# Epitaxial haze and the noise of surface diffusion

In a layer that is roughened by random deposition and smoothed by surface diffusion, the haze in a detector band first grows linearly with time and then saturates. The formulas for these two limits rest on the assumption that the diffusion current carries no noise of its own. We locate that assumption, drop it, and evaluate the correction for a model of silicon epitaxy.

## The growth model

Let $h(\mathbf r,t)$ be the height above the mean plane, which advances at the growth rate $R$. The surface is flat at $t=0$, its slopes stay small, and its properties are isotropic and constant in time. Each atom occupies a volume $\Omega$, and deposited atoms do not desorb.

Roughness costs the free energy $\tfrac12\gamma\int|\nabla h|^2\,d^2r$, where $\gamma$ is the surface stiffness. The local chemical potential is then $\mu=-\Omega\gamma\nabla^2h$, and at temperature $T$ the current of atoms along the surface is

$$\mathbf J=-\frac{M}{k_BT}\nabla\mu+\boldsymbol\xi .$$

The transport coefficient $M$, in s⁻¹, is the adatom diffusivity times the number of adatoms per area, and $\boldsymbol\xi$ is the random part of the current. With $\eta$ the fluctuation of the deposition rate, conservation of atoms gives

$$\frac{\partial h}{\partial t}=-K\nabla^4h+\eta-\Omega\,\nabla\cdot\boldsymbol\xi,\qquad K=\frac{\Omega^2\gamma M}{k_BT}. \tag{1}$$

Atoms are deposited as independent random events. An area $A$ therefore receives in a time $t$ a Poisson number of atoms with mean and variance $RtA/\Omega$. Each raises the average height of that area by $\Omega/A$, so the height variance is $\Omega Rt/A$, which corresponds to

$$\langle\eta(\mathbf r,t)\,\eta(\mathbf r',t')\rangle=\Omega R\,\delta(\mathbf r-\mathbf r')\,\delta(t-t').$$

## From roughness to haze

We normalise the roughness spectrum $S(q,t)$ by $\langle h^2\rangle=\int S\,d^2q/(2\pi)^2$. The variance in the band of wavenumbers from $q_1$ to $q_2>q_1$ is

$$\sigma^2=\frac1{2\pi}\int_{q_1}^{q_2}S(q,t)\,q\,dq. \tag{2}$$

Light of wavelength $\lambda$ arrives at normal incidence. We treat the surface as a scalar phase screen, taking small scattering angles and a total rms height far below $\lambda/4\pi$ as premises. Reflection multiplies the field by $e^{4\pi ih/\lambda}\approx1+4\pi ih/\lambda$. The first term is the specular beam, and the second sends the Fourier component $q$ to the polar angle $\theta$ given by $q=(2\pi/\lambda)\sin\theta$. For an annular detector spanning the band, haze divided by specular reflectance is

$$H=\left(\frac{4\pi}{\lambda}\right)^2\sigma^2. \tag{3}$$

## Where the assumption enters

The assumption consists in setting $\boldsymbol\xi=0$ in (1); a subscript 0 marks the results that follow from it. The amplitude of each Fourier mode relaxes at the rate $Kq^4$ and its power at twice that rate, while deposition feeds the power at the rate $\Omega R$:

$$\frac{\partial S_0}{\partial t}=-2Kq^4S_0+\Omega R,\qquad S_0=\Omega R\,\frac{1-e^{-2Kq^4t}}{2Kq^4}. \tag{4}$$

The band edges have the relaxation times $\tau_i=1/(2Kq_i^4)$, with $\tau_2<\tau_1$. Inserting (4) in (2) gives the early and late limits:

$$\sigma_0^2\simeq\frac{\Omega Rt\,(q_2^2-q_1^2)}{4\pi}\quad(t\ll\tau_2),\qquad \sigma_0^2\simeq\frac{\Omega R\,(q_1^{-2}-q_2^{-2})}{8\pi K}\quad(t\gg\tau_1). \tag{5}$$

## Restoring the noise of the current

With deposition switched off, the rate equation in (4) makes any roughness decay to zero. Classical equipartition, applied to the quadratic free energy above, requires instead the equilibrium spectrum

$$S_{\rm eq}=\frac{k_BT}{\gamma q^2}.$$

This requirement fixes the strength of $\boldsymbol\xi$. Take it to be isotropic white noise,

$$\langle\xi_i(\mathbf r,t)\,\xi_j(\mathbf r',t')\rangle=B\,\delta_{ij}\,\delta(\mathbf r-\mathbf r')\,\delta(t-t').$$

The divergence in (1) contributes one factor of $q$ to the amplitude, so this noise feeds the power of a mode at the rate $\Omega^2Bq^2$. In equilibrium the feed balances the loss $2Kq^4S_{\rm eq}$, which gives

$$\frac{B}{2}=\frac{Kk_BT}{\Omega^2\gamma}=M.$$

The coefficient that sets the smoothing thus also sets the noise. We take $B$ to keep this value during growth, and $\boldsymbol\xi$ to be independent of $\eta$. The two feeds then add, the source in (4) becomes $\Omega R+2\Omega^2Mq^2$, and

$$S=(1+q^2\ell^2)\,S_0,\qquad \ell^2=\frac{2\Omega M}{R}=\frac{2Kk_BT}{\gamma\,\Omega R}. \tag{6}$$

Because (1) is linear, the term $q^2\ell^2$ is the whole correction within this model, and the relaxation times are unchanged. Diffusion noise exceeds deposition noise at wavenumbers above $1/\ell$.

## The correction in the band

Write $\sigma^2=\sigma_0^2+\sigma_1^2$ and $\varepsilon=\sigma_1^2/\sigma_0^2$, so that $H=H_0(1+\varepsilon)$. By (2) and (6), $\varepsilon$ is the average of $q^2\ell^2$ over the band with the positive weight $qS_0$. At any time $t>0$, therefore,

$$q_1^2\ell^2<\varepsilon<q_2^2\ell^2. \tag{7}$$

The substitution $x=2Kq^4t$, with limits $x_i=t/\tau_i$, gives both integrals in closed form:

$$\sigma_0^2=\frac{\Omega R\sqrt{2Kt}}{8\pi K}\left[\sqrt\pi\,\operatorname{erf}\sqrt x-\frac{1-e^{-x}}{\sqrt x}\right]_{x_1}^{x_2},\qquad \sigma_1^2=\frac{k_BT}{8\pi\gamma}\Big[\ln x+E_1(x)\Big]_{x_1}^{x_2}. \tag{8}$$

Here $E_1(x)=\int_x^\infty e^{-y}\,dy/y$, and a bracket means its value at $x_2$ minus its value at $x_1$.

**Early**, for $t\ll\tau_2$, the added spectrum is $q^2\ell^2\Omega Rt$, and

$$\sigma_1^2\simeq\frac{Kk_BT\,t\,(q_2^4-q_1^4)}{4\pi\gamma},\qquad \varepsilon\simeq\frac{\ell^2(q_1^2+q_2^2)}{2}. \tag{9}$$

The haze still grows linearly, with a steeper slope. At fixed thickness $Rt$ and fixed $M$, the early $H_0$ is independent of the growth rate, whereas $\varepsilon$ doubles when the rate is halved.

**Late**, for $t\gg\tau_1$, the added spectrum is $S_{\rm eq}$, and

$$\sigma_1^2\simeq\frac{k_BT}{2\pi\gamma}\ln\frac{q_2}{q_1},\qquad \varepsilon\simeq\frac{2\ell^2\ln(q_2/q_1)}{q_1^{-2}-q_2^{-2}}. \tag{10}$$

The plateau gains a thermal term that contains neither $R$ nor $K$.

## Size of the correction for a silicon layer

Consider a layer of thickness $d$ = 100 nm grown at 600 °C and $R$ = 0.1 nm/s, so that $t$ = 1000 s. It is inspected at $\lambda$ = 488 nm with a detector covering 10° to 25°. The band then runs from $q_1$ = 2.24 µm⁻¹ to $q_2$ = 5.44 µm⁻¹.

For the surface we assume $\Omega$ = 0.02 nm³, $\gamma$ = 1 J/m² and the four values of $M$ in the table. The results, computed from (3) and (8), belong to this model surface.

| Assumed $M$ (s⁻¹) | $\ell$ (µm) | $t/\tau_1$ | $t/\tau_2$ | $H_0$ | $H$ | $\varepsilon$ |
|---|---|---|---|---|---|---|
| 1 × 10⁴ | 0.0632 | 1.66 × 10⁻⁵ | 5.82 × 10⁻⁴ | 2.60 × 10⁻⁹ | 2.78 × 10⁻⁹ | 0.0692 |
| 1 × 10⁶ | 0.632 | 0.00166 | 0.0582 | 2.57 × 10⁻⁹ | 2.03 × 10⁻⁸ | 6.90 |
| 1 × 10⁸ | 6.32 | 0.166 | 5.82 | 1.25 × 10⁻⁹ | 6.94 × 10⁻⁷ | 556 |
| 1 × 10¹⁰ | 63.2 | 16.6 | 582 | 2.64 × 10⁻¹¹ | 1.13 × 10⁻⁶ | 4.28 × 10⁴ |

The first row lies in the early regime, and diffusion noise adds 6.9 % to the haze. By (9), the correction equals the deposition term when $M=R/[\Omega(q_1^2+q_2^2)]$, which is 1.44 × 10⁵ s⁻¹. At that value $t/\tau_2$ is 0.0084, so the early limit still applies.

The last row lies on the plateau, where the thermal term (10) contributes 1.13 × 10⁻⁶ to $H$ and outweighs the deposition term by a factor of 4.28 × 10⁴. From each row to the next, $H_0$ falls while $H$ rises: for these three steps in $M$, the assumption of a noise-free current reverses the sign of the predicted change in haze.

The haze $H$ climbs with $M$ and levels off at the thermal value 1.13 × 10⁻⁶, while $H_0$ stays nearly flat and then falls as $1/M$. The curves follow from (3) and (8) for the 100 nm layer grown at 600 °C and 0.1 nm/s, with the band, $\Omega$ and $\gamma$ fixed as above. The part due to diffusion noise, $H-H_0$, overtakes $H_0$ near $M$ = 1.44 × 10⁵ s⁻¹, well before smoothing lowers $H_0$ appreciably.

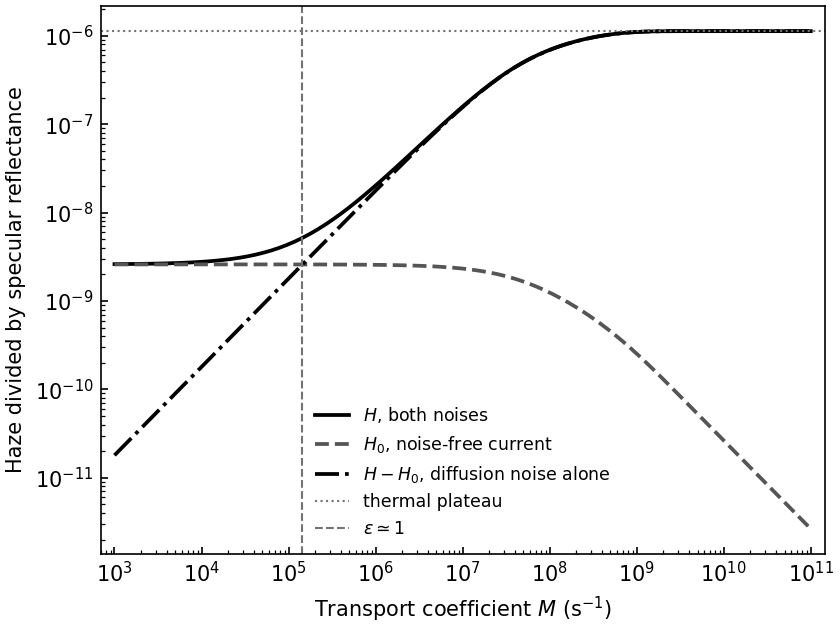

## A bound for a saturated band

The large correction on the plateau follows from a bound that holds for any $M$. Substituting $K=1/(2\tau_1q_1^4)$ and $R=d/t$ in the lower limit of (7) gives

$$\varepsilon>\frac{d_*}{d}\,\frac{t}{\tau_1},\qquad d_*=\frac{k_BT}{\gamma\,\Omega\,q_1^2}. \tag{11}$$

With the assumed $\gamma$ and $\Omega$, the thickness $d_*$ is 121 µm. Saturation of the whole band requires at least $t\ge\tau_1$, so a saturated band with $\varepsilon<1$ requires a layer thicker than $d_*$.

For the 100 nm model layer, $t\ge\tau_1$ implies $\varepsilon$ > 1210, whatever the values of $K$ and $R$. Its early haze follows (5) when $\ell^2(q_1^2+q_2^2)/2\ll1$, but its saturated haze is dominated by the thermal term,

$$H\simeq\left(\frac{4\pi}{\lambda}\right)^2\frac{k_BT}{2\pi\gamma}\ln\frac{q_2}{q_1}.$$